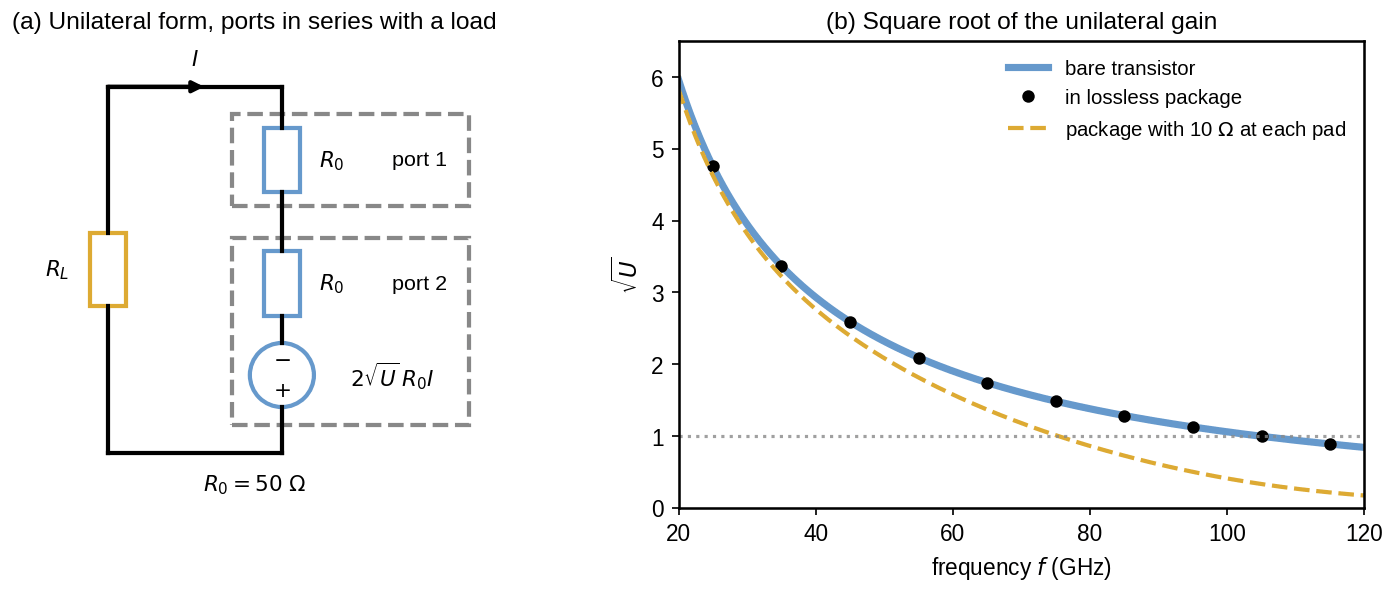

**The need.** A small-signal design for a 70 GHz oscillator must drive a 25 Ω load, $R_L$. For reliable start-up, the transistor circuit should offer a negative resistance of at least twice the load, 50 Ω in magnitude. Two packages are available: one is lossless, the other has 10 Ω in series with the capacitance of each pad. Outside the package, a lossless reciprocal network cancels the reverse transfer and sets both port resistances to $R_0=50\ \Omega$. Which package should be used?

**From gain to resistance.** Mason's unilateral gain $U$ is the matched power gain once the reverse transfer has been cancelled in this way. Panel (a) puts the two ports of the resulting circuit in series, so the same current $I$ passes through both. Follow it down the right-hand branch. It loses voltage in two resistors, then enters the controlled source at the minus terminal and leaves at the plus terminal, so the source feeds power into the loop. The branch therefore presents

$$R_{\rm series}=2R_0-2\sqrt U\,R_0=-2R_0(\sqrt U-1).$$

This resistance isn't plotted in panel (b), but it can be measured there as the height of a curve above the dotted line. With $R_0=50\ \Omega$, each tenth of a unit of clearance is worth 10 Ω.

The load sets two marks on the same scale. Balancing 25 Ω takes a clearance of 0.25, and the twofold start-up requirement takes 0.50.

**Reading the candidates at 70 GHz.** The black points lie on the blue curve, so the lossless package can be judged from that curve. Midway between the points at 65 and 75 GHz it stands at about 1.6, which gives

$$R_{\rm series}\approx-100\ \Omega\times0.6=-60\ \Omega.$$

A reading error of 0.05 changes this by 5 Ω, and even the low end meets the requirement.

Now measure the clearance of the dashed curve at the same frequency. It is positive, so the device in the lossy package is still active, yet it falls short of even the first mark. The loop would have net positive resistance, and an oscillation would die away. The pads take only about a quarter of $\sqrt U$, but they remove more than half of the negative resistance, because the two port resistances must be paid for before anything is left for the load.

**Could a different $R_0$ rescue the lossy package?** In ohms, yes. If $h$ is the clearance you have just read, a negative resistance of 50 Ω requires

$$R_0=\frac{25\ \Omega}{h},$$

which comes out well above 100 Ω. What this doesn't restore is tolerance to lost gain. Oscillation stops when $\sqrt U$ falls to $1+R_L/(2R_0)$, which for the rescued design is $1+h/2$. A drop in $\sqrt U$ of less than a tenth would be enough. In the lossless package at $R_0=50\ \Omega$, $\sqrt U$ can fall from 1.6 to 1.25, a drop of about 22%. Transforming the impedance raises the negative resistance, but it can't raise $U$.

**Choice and margin.** Use the lossless package with $R_0=50\ \Omega$.

- **Start-up:** about 60 Ω of negative resistance against a 25 Ω load, a ratio of 2.4 where 2 was required.
- **Loss budget:** about 10 Ω of additional series resistance in the loop can be tolerated while 50 Ω remains available, or about 35 Ω before the loop only just balances.
- **Frequency:** the blue curve comes down to 1.25 near 87 GHz, some 17 GHz above the target. This is the reach of the device with the network redesigned at each frequency, not the tuning range of one circuit.

These margins come from a field-effect transistor model with round parameter values and no transit delay. Before committing to a layout, replace the blue curve with $\sqrt U$ from the actual device at its operating bias, and check that the complete circuit, including its reactances, has a growing mode at 70 GHz. The acceptance mark on the new curve stays the same: $\sqrt U\ge1.5$ at the target frequency.